# Bipolar heat conduction by electron-hole pairs

**Conventions.** Transport is along $x$, there is no magnetic field, and $e>0$ is the elementary charge. The electrochemical potential of the electrons is $\mu$, and $\mathcal E=(1/e)\,d\mu/dx$ is the driving field. A prime on $T$ means $dT/dx$. Electric current densities $j_i$ count positive charge moving towards $+x$; $q$ is the heat flux density. The index $i$ is $e$ for the conduction band and $h$ for the valence band. Both bands share the same local $T$ and the same local $\mu$, and neither drags the other.

## Problem 1. Currents at open circuit

Each band has a conductivity $\sigma_i>0$ and a Seebeck coefficient $S_i$, with
$$j_i=\sigma_i(\mathcal E-S_iT').$$
Find the Seebeck coefficient $S$ of the pair of bands, and the two band currents when the net current vanishes.

**Solution.** Adding the two currents gives
$$j=j_e+j_h=\sigma(\mathcal E-ST'),\qquad \sigma=\sigma_e+\sigma_h,\qquad S=\frac{\sigma_eS_e+\sigma_hS_h}{\sigma}.$$
At $j=0$ the field is $\mathcal E=ST'$. Inserting it into the band laws, with $S-S_e=\sigma_h(S_h-S_e)/\sigma$, yields
$$j_e=\frac{\sigma_e\sigma_h}{\sigma}(S_h-S_e)\,T',\qquad j_h=-j_e.$$
The net current is zero, but the band currents are nonzero whenever $S_e\ne S_h$ and $T'\ne0$.

For $S_h>S_e$ and $T'<0$, the hot end lies on the left. Then $j_h>0$, so holes move to the right. Also $j_e<0$, so the negatively charged electrons move to the right as well. Electrons and holes travel together from hot to cold, with a pair flux $j_h/e$.

## Problem 2. The additional conductivity

The heat flux of each band is
$$q_i=TS_ij_i-\kappa_iT',$$
where $\kappa_i$ is the thermal conductivity of band $i$ at $j_i=0$ and the Peltier coefficient $TS_i$ follows from the Kelvin relation. Find the total heat flux for any net current $j$.

**Solution.** For $j\neq0$ the field is $\mathcal E=j/\sigma+ST'$. The band currents become
$$j_e=\frac{\sigma_e}{\sigma}j+\frac{\sigma_e\sigma_h}{\sigma}(S_h-S_e)T',\qquad
j_h=\frac{\sigma_h}{\sigma}j-\frac{\sigma_e\sigma_h}{\sigma}(S_h-S_e)T'.$$
The Peltier terms add up to
$$T(S_ej_e+S_hj_h)=TSj-T\frac{\sigma_e\sigma_h}{\sigma}(S_h-S_e)^2T'.$$
Hence
$$q=TSj-(\kappa_e+\kappa_h+\kappa_b)T',\qquad
\boxed{\kappa_b=\frac{T\,\sigma_e\sigma_h\,(S_e-S_h)^2}{\sigma_e+\sigma_h}}$$

The term $\kappa_b$ is the bipolar thermal conductivity. It is never negative, and it vanishes if either band stops conducting or if $S_e=S_h$. It remains at $j=0$, and a net current adds the Peltier flux $TSj$ without altering $\kappa_b$.

## Problem 3. The heat carried by one pair

In the relaxation-time solution of the Boltzmann equation, electrons of energy $E$ in band $i$ contribute through a transport function $\Sigma_i(E)\ge0$:
$$j_i=\int\Sigma_i\left(-\frac{\partial f}{\partial E}\right)\left[\mathcal E+\frac{E-\mu}{eT}T'\right]dE,$$
$$q_i=-\frac1e\int\Sigma_i\left(-\frac{\partial f}{\partial E}\right)(E-\mu)\left[\mathcal E+\frac{E-\mu}{eT}T'\right]dE,$$
where $f$ is the Fermi function. Find $\sigma_i$, $S_i$ and $\kappa_i$, then the heat carried by a pair across a gap $E_g=E_c-E_v$.

**Solution.** Define the conductivity and the average weighted by it:
$$\sigma_i=\int\Sigma_i\left(-\frac{\partial f}{\partial E}\right)dE,\qquad
\langle X\rangle_i=\frac1{\sigma_i}\int X\,\Sigma_i\left(-\frac{\partial f}{\partial E}\right)dE.$$
Comparison of $j_i$ with the law of Problem 1 gives
$$S_i=-\frac{\langle E-\mu\rangle_i}{eT}.$$
Eliminating $\mathcal E=j_i/\sigma_i+S_iT'$ from $q_i$ gives the Peltier term $TS_ij_i$ and
$$\kappa_i=\frac{\sigma_i}{e^2T}\left[\langle E^2\rangle_i-\langle E\rangle_i^2\right].$$
Now measure kinetic energies from the band edges: $\varepsilon=E-E_c$ for electrons and $\varepsilon=E_v-E$ for holes. Then
$$S_e=-\frac{E_c-\mu+\langle\varepsilon\rangle_e}{eT},\qquad
S_h=\frac{\mu-E_v+\langle\varepsilon\rangle_h}{eT},$$
and the Fermi level cancels from the explicit terms of the difference:
$$eT(S_h-S_e)=E_g+\langle\varepsilon\rangle_e+\langle\varepsilon\rangle_h.$$
By Problem 1 the pair flux at $j=0$ is $j_h/e$, and by Problem 2 its heat flux is $T(S_h-S_e)j_h$. Each pair therefore carries the heat $eT(S_h-S_e)$: the gap energy plus two mean kinetic energies.

## Problem 4. A check by the total variance

Treat both bands as one conductor with $\Sigma=\Sigma_e+\Sigma_h$. Show that its thermal conductivity at zero net current is $\kappa_e+\kappa_h+\kappa_b$.

**Solution.** The derivation of $\kappa_i$ applies equally to the sum $\Sigma$, so the conductivity is $\sigma/(e^2T)$ times the variance of $E$ over both bands. The bands have weights $\sigma_e/\sigma$ and $\sigma_h/\sigma$. The law of total variance splits the result into a part within the bands and a part between them:
$$\mathrm{Var}(E)=\frac{\sigma_e}{\sigma}\mathrm{Var}_e(E)+\frac{\sigma_h}{\sigma}\mathrm{Var}_h(E)+\frac{\sigma_e\sigma_h}{\sigma^2}\left(\langle E\rangle_e-\langle E\rangle_h\right)^2.$$
The first two terms give $\kappa_e+\kappa_h$. Since $\langle E\rangle_e-\langle E\rangle_h=eT(S_h-S_e)$, the third gives
$$\frac{\sigma}{e^2T}\,\frac{\sigma_e\sigma_h}{\sigma^2}\,e^2T^2(S_h-S_e)^2=\kappa_b.$$

## Problem 5. Parabolic bands and the Fermi level

Let both bands be parabolic and three-dimensional, with relaxation time proportional to $\varepsilon^{-1/2}$. The density of states varies as $\varepsilon^{1/2}$ and the squared velocity as $\varepsilon$, so $\Sigma_i=A_i\,\varepsilon/(k_BT)$. The constants $A_i$ do not depend on $\mu$. Express the band coefficients, then find how $\kappa_b$ depends on $\mu$ when both bands obey Maxwell statistics.

**Solution.** Use the reduced Fermi levels
$$\eta_e=\frac{\mu-E_c}{k_BT},\qquad \eta_h=\frac{E_v-\mu}{k_BT},\qquad \eta_e+\eta_h=-\frac{E_g}{k_BT},$$
and the normalised Fermi integrals
$$F_n(\eta)=\frac1{\Gamma(n+1)}\int_0^\infty\frac{x^n\,dx}{1+e^{x-\eta}}.$$
Integration by parts of the averages in Problem 3 gives
$$\sigma_i=A_iF_0(\eta_i),\qquad \langle\varepsilon\rangle_i=k_BT\,\frac{2F_1(\eta_i)}{F_0(\eta_i)},$$
$$S_h=\frac{k_B}{e}\left[\frac{2F_1(\eta_h)}{F_0(\eta_h)}-\eta_h\right],\qquad
S_e=-\frac{k_B}{e}\left[\frac{2F_1(\eta_e)}{F_0(\eta_e)}-\eta_e\right],$$
$$\kappa_i=\left(\frac{k_B}{e}\right)^2T\sigma_i\left[\frac{6F_2(\eta_i)}{F_0(\eta_i)}-\frac{4F_1(\eta_i)^2}{F_0(\eta_i)^2}\right].$$

In the Maxwell limit $F_n(\eta)\to e^{\eta}$. Each mean kinetic energy is then $2k_BT$, and
$$S_h-S_e=\frac{k_B}{e}\left(\frac{E_g}{k_BT}+4\right),\qquad
\sigma_e\sigma_h=A_eA_h\,e^{-E_g/k_BT}.$$
Neither expression contains $\mu$. The remaining dependence comes from the sum in the denominator of $\kappa_b$:
$$\sigma_e+\sigma_h=2\sqrt{\sigma_e\sigma_h}\,\cosh\frac{\mu-\mu_0}{k_BT},\qquad
\mu_0=\frac{E_c+E_v}{2}+\frac{k_BT}{2}\ln\frac{A_h}{A_e}.$$
Therefore
$$\kappa_b=\frac{T\sqrt{A_eA_h}\,e^{-E_g/2k_BT}}{2\cosh[(\mu-\mu_0)/k_BT]}\left(\frac{k_B}{e}\right)^2\left(\frac{E_g}{k_BT}+4\right)^2.$$
The maximum lies at $\mu=\mu_0$, where the two band conductivities are equal. Doping that moves $\mu$ away from $\mu_0$ reduces $\kappa_b$.

## Problem 6. A bismuth telluride cooler leg at 450 K

Represent the p-type leg of a bismuth telluride cooler by the isotropic two-band model of Problem 5. The assumed model parameters are:

- gap $E_g=$ 0.15 eV;
- conductivity constants $A_h=$ 1000 and $A_e=$ 1200 $\Omega^{-1}\,\mathrm{cm}^{-1}$;
- lattice thermal conductivity $\kappa_L=$ 1.2 W/(m K);
- Fermi level 0.02 eV below the valence band edge in leg A, and 0.04 eV above that edge in the more lightly doped leg B.

Find the bipolar conductivity of both legs and its effect on the figure of merit
$$zT=\frac{T\sigma S^2}{\kappa_L+\kappa_e+\kappa_h+\kappa_b}.$$
For leg A, find also the internal currents at open circuit when a temperature difference of 10 K lies across a length of 1 mm. Evaluate the coefficients at 450 K and hold them constant along the leg.

**Solution.** The Fermi integrals are evaluated without the Maxwell limit. Leg A has $\eta_h=$ 0.516 and $\eta_e=$ −4.38; leg B has $\eta_h=$ −1.03 and $\eta_e=$ −2.84. The formulas of Problems 1, 2 and 5 give:

| Quantity | Leg A | Leg B |
|---|---:|---:|
| $\sigma_h$ ($\Omega^{-1}\,\mathrm{cm}^{-1}$) | 984 | 305 |
| $\sigma_e$ ($\Omega^{-1}\,\mathrm{cm}^{-1}$) | 14.9 | 68.4 |
| $S_h$ (mV/K) | 0.175 | 0.275 |
| $S_e$ (mV/K) | −0.551 | −0.419 |
| $\kappa_h$ (W/(m K)) | 0.737 | 0.212 |
| $\kappa_e$ (W/(m K)) | 0.00996 | 0.0460 |
| $\kappa_b$ (W/(m K)) | 0.347 | 1.21 |
| $zT$ | 0.527 | 0.137 |

In leg B the bipolar term exceeds the sum of the separate band conductivities, $\kappa_e+\kappa_h$. In leg A, where the electrons supply 1.49 % of the electrical conductivity, it is smaller than that sum. Omitting $\kappa_b$ from the denominator would raise the calculated $zT$ of leg A from 0.527 to 0.621.

The bipolar conductivity $\kappa_b$ peaks with the Fermi level inside the gap and falls off towards both bands, whereas the sum $\kappa_e+\kappa_h$ grows in both directions, so that legs A and B lie on opposite sides of a crossing. Both quantities are plotted against $\mu-E_v$ at 450 K, with the gap fixed at 0.15 eV and the conductivity constants at $A_h=$ 1000 and $A_e=$ 1200 $\Omega^{-1}\,\mathrm{cm}^{-1}$.

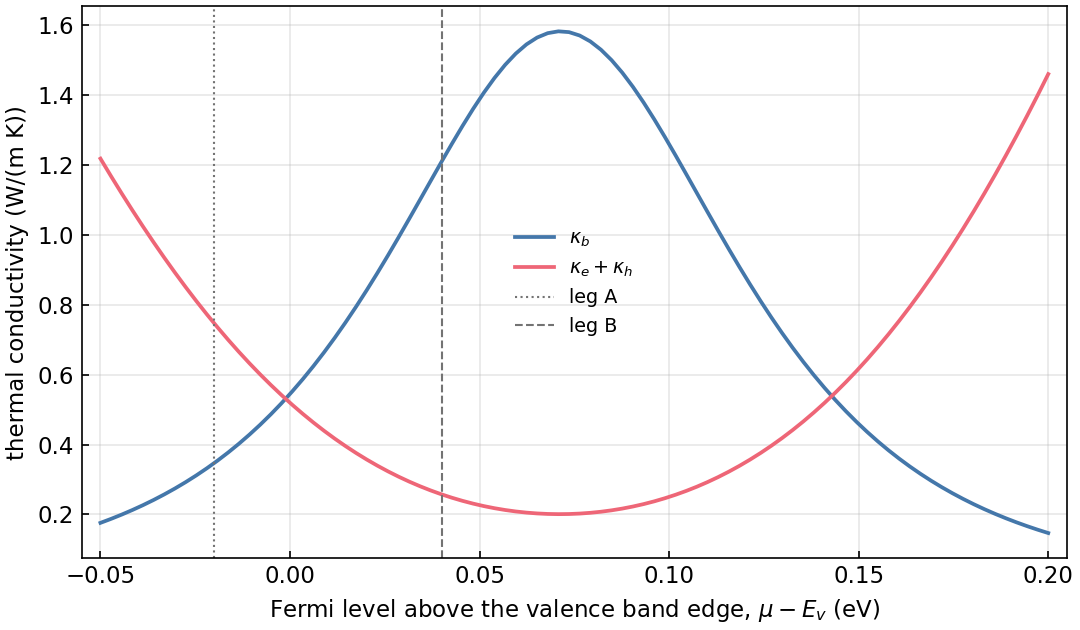

For leg A at open circuit, the magnitude of each band current density is
$$|j_e|=|j_h|=\frac{\sigma_e\sigma_h}{\sigma}(S_h-S_e)\frac{\Delta T}{L},$$
which equals 1.06 A/cm². The two currents cancel electrically. Each pair carries $eT(S_h-S_e)=$ 326 meV, and the resulting bipolar heat flux $\kappa_b\Delta T/L$ is 0.347 W/cm² from the hot end to the cold end.

When the cooler runs, Problem 2 adds the Peltier flux $TSj$ and leaves this conductive leakage in place for the same temperature gradient. Within the model, the more heavily doped leg A has both the smaller bipolar conductivity and the larger figure of merit.